\section*{The Coulson--Fischer point of a two-site bond}

\subsection*{Model and symmetry}

Two electrons occupy a pair of identical donors in a model semiconductor. Each donor supplies one real orbital, $|1\rangle$ or $|2\rangle$; these are taken as orthonormal, with site energy zero. With a hopping energy $t>0$, an on-site repulsion $U>0$ and no other interaction, the Hamiltonian is the half-filled Hubbard dimer,
\begin{equation}
H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i=1}^{2}n_{i\uparrow}n_{i\downarrow},
\end{equation}
where $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$ and $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$.

$H$ commutes with the total spin $\mathbf S$ (in units of $\hbar$) and with inversion, which exchanges the sites. The inversion group $C_i$ has an even representation $A_g$ and an odd one $A_u$. For $S_z=0$, write $|ij\rangle=c^\dagger_{i\uparrow}c^\dagger_{j\downarrow}|0\rangle$ and form
\begin{equation}
|C\rangle=\frac{|12\rangle+|21\rangle}{\sqrt2},\quad
|T\rangle=\frac{|12\rangle-|21\rangle}{\sqrt2},\quad
|I_\pm\rangle=\frac{|11\rangle\pm|22\rangle}{\sqrt2}.
\end{equation}
The covalent state $C$ and the ionic state $I_+$ are ${}^1A_g$ singlets, $I_-$ is a ${}^1A_u$ singlet, and $T$ is a ${}^3A_u$ triplet component. Different symmetries do not mix, so $T$ and $I_-$ are eigenstates, with energies $0$ and $U$. The remaining block, in the basis $(C,I_+)$, and its lower eigenvalue are
\begin{equation}
H_g=\begin{pmatrix}0&-2t\\-2t&U\end{pmatrix},\qquad
E_0=\frac U2-\sqrt{\frac{U^2}{4}+4t^2}.
\label{eq:ground}
\end{equation}
The ground state is therefore a nondegenerate ${}^1A_g$ singlet for every $t>0$. The singlet--triplet gap is $-E_0$, with $E_0\simeq-4t^2/U$ to leading order in $t/U$.

\subsection*{The best single determinant}

Unrestricted Hartree--Fock (UHF) theory gives the up and down electrons separate orbitals. Define their polarisations $x=\langle n_{1\uparrow}-n_{2\uparrow}\rangle$ and $y=\langle n_{2\downarrow}-n_{1\downarrow}\rangle$. At fixed occupations, real nonnegative amplitudes minimise the hopping energy, giving
\begin{equation}
E(x,y)=-t\left(\sqrt{1-x^2}+\sqrt{1-y^2}\right)+\frac U2(1-xy).
\end{equation}
At fixed $m^2=(x^2+y^2)/2$, both terms are lowest for $x=y=m$, because the square root is concave and $xy\le m^2$. The sites then carry opposite spin polarisations $\pm m$, and
\begin{equation}
E(m)=-2t\sqrt{1-m^2}+\frac U2\left(1-m^2\right).
\end{equation}
Restricted Hartree--Fock (RHF) theory sets $m=0$, so that
\begin{equation}
E_{\rm RHF}=-2t+\frac U2.
\end{equation}
In terms of the overlap $s=\sqrt{1-m^2}$ of the two orbitals, $E=-2ts+Us^2/2$ is a parabola with its vertex at $s=2t/U$. Since $s\le1$, the minimum for $U\le2t$ is the RHF solution. For $U>2t$ the vertex is accessible, and
\begin{equation}
m^2=1-\left(\frac{2t}{U}\right)^2,\qquad E_{\rm UHF}=-\frac{2t^2}{U}.
\label{eq:uhf}
\end{equation}
The branching at $U=2t$ is the Coulson--Fischer point.

\subsection*{What the broken symmetry costs}

The up orbital has site amplitudes $\sqrt{(1+m)/2}$ and $\sqrt{(1-m)/2}$; the down orbital has them interchanged. Multiplying out gives the determinant
\begin{equation}
|\Phi(m)\rangle=\frac{|C\rangle+s|I_+\rangle+m|T\rangle}{\sqrt2}.
\end{equation}
For $m\ne0$ it has neither definite parity nor definite total spin. The triplet has weight $m^2/2$ and $S(S+1)=2$, so
\begin{equation}
\langle \mathbf S^2\rangle=m^2.
\end{equation}
As $t/U\to0$, RHF retains an ionic weight of $1/2$ and its energy tends to $U/2$. UHF removes the ionic weight but becomes half triplet, and $E_{\rm UHF}/E_0\to1/2$.

Projecting onto $A_g$ deletes $T$. After normalisation the energy is
\begin{equation}
E_{\rm P}(s)=\frac{Us^2-4ts}{1+s^2}.
\end{equation}
At the UHF value $s=2t/U$ this equals $-4t^2U/(U^2+4t^2)$, which restores the leading term $-4t^2/U$. Minimising after projection instead gives $s=-E_0/(2t)$ and $E_{\rm P}=E_0$, because $C+sI_+$ is then the lower eigenvector of the matrix in Eq.~\eqref{eq:ground}.

\subsection*{Numbers for a model donor pair}

Assume a constant $U=20$ meV and a hopping $t=t_0e^{-d/a}$ at donor separation $d$, with assumed values $t_0=60$ meV and $a=3$ nm. The symmetry of the determinant breaks beyond
\begin{equation}
d_{\rm CF}=a\ln\frac{2t_0}{U}=5.38\ \mathrm{nm}.
\end{equation}
The table lists the model's energies in meV, with $E_{\rm P}$ evaluated at the UHF minimum.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$d$ (nm) & $U/t$ & $m^2$ & $E_{\rm RHF}$ & $E_{\rm UHF}$ & $E_{\rm P}$ & $E_0$\\
\hline
4 & 1.26 & 0 & $-21.632$ & $-21.632$ & $-21.632$ & $-23.175$\\
5.38 & 2 & 0 & $-10.000$ & $-10.000$ & $-10.000$ & $-12.361$\\
8 & 4.80 & 0.826 & $1.662$ & $-1.738$ & $-2.961$ & $-3.020$\\
11 & 13.0 & 0.976 & $6.933$ & $-0.235$ & $-0.460$ & $-0.460$\\
14 & 35.4 & 0.997 & $8.872$ & $-0.032$ & $-0.063$ & $-0.063$\\
\hline
\end{tabular}
\end{center}

Measured from the triplet at zero energy, UHF yields 50.2\% of the singlet--triplet gap at $d=14$ nm, and projection yields 100.0\%. RHF puts the singlet above the triplet whenever $U>4t$.

The separation $d$ is varied continuously in the plot of the four energies, with $U=20$ meV, $t_0=60$ meV and $a=3$ nm held fixed. The three approximations coincide, above $E_0$, up to $d_{\rm CF}=5.38$ nm, where they branch. Beyond it $E_{\rm RHF}$ crosses the triplet level and rises towards $U/2$, while $E_{\rm UHF}$ stays negative and $E_{\rm P}$, evaluated at the UHF minimum, quickly approaches the exact curve.

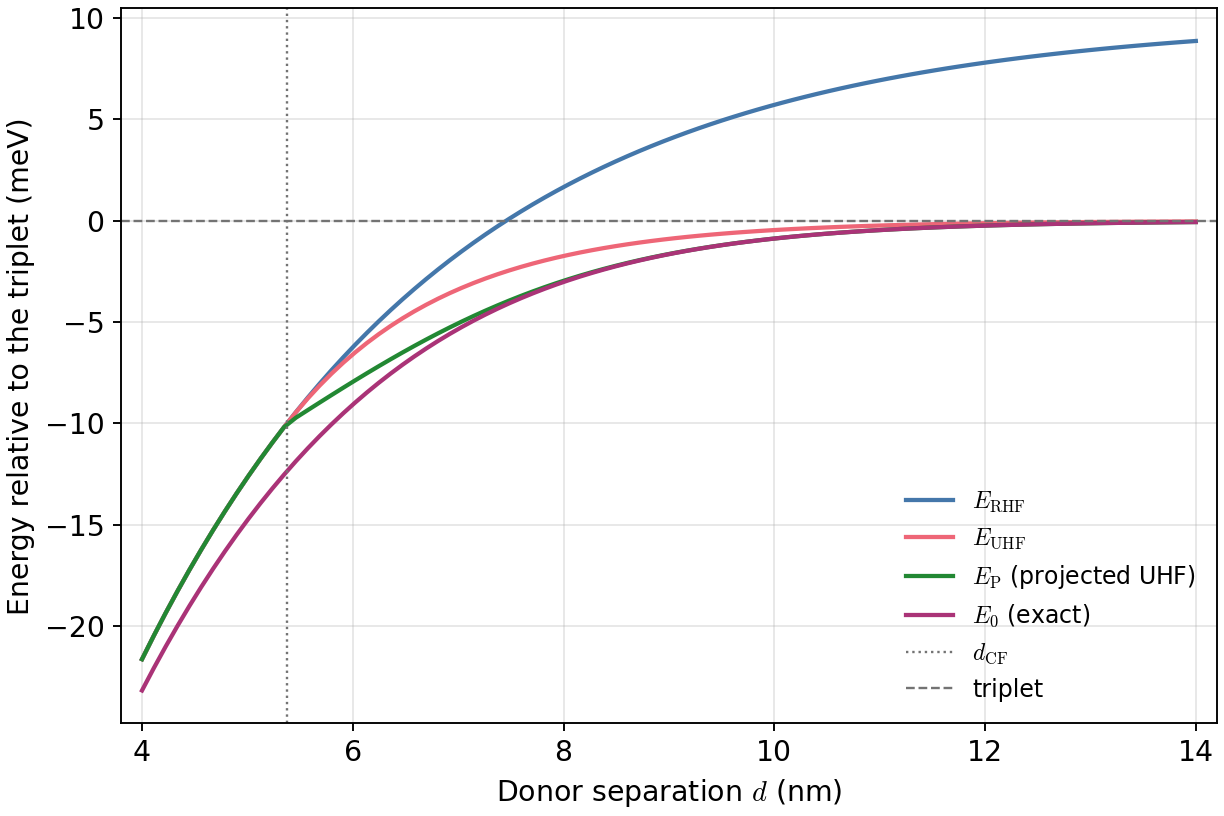

\subsection*{Comparison with the general statement}

A symmetry operation commutes with $H$, so it maps a nondegenerate eigenstate onto itself up to a phase. A minimum over determinants obeys a weaker rule: the operation maps it onto a minimum of equal energy, which may be a different state. Here inversion exchanges $\Phi(m)$ and $\Phi(-m)$.

To find the general threshold, take two electrons with a spin-independent, inversion-symmetric Hamiltonian and real orthonormal orbitals $g$ (even) and $u$ (odd). Let $h_g,h_u$ be their one-electron energies, $J_{gg},J_{uu},J_{gu}$ their Coulomb integrals and $X$ their exchange integral. Give the two spins the orbitals $g\cos\varphi\pm u\sin\varphi$. With $w=\sin^2\varphi$, the energy is
\begin{equation}
E=2h_g+J_{gg}+2\lambda w+Bw^2,
\end{equation}
where
\begin{equation}
\begin{aligned}
\lambda&=h_u-h_g-J_{gg}+J_{gu}-2X,\\
B&=J_{gg}+J_{uu}-2J_{gu}+4X.
\end{aligned}
\end{equation}
The restricted state $w=0$ is thus unstable against this mixing when $\lambda<0$.

In the dimer, $g,u=(|1\rangle\pm|2\rangle)/\sqrt2$, $h_g=-t$, $h_u=t$, and all four two-electron integrals equal $U/2$. Hence $\lambda=2t-U$ and $B=2U$: the instability begins when the repulsion exceeds the bonding--antibonding splitting $2t$. Beyond that point the minimum lies at $w=(U-2t)/(2U)$, and $m^2=\sin^2 2\varphi=4w(1-w)$ reproduces Eq.~\eqref{eq:uhf}.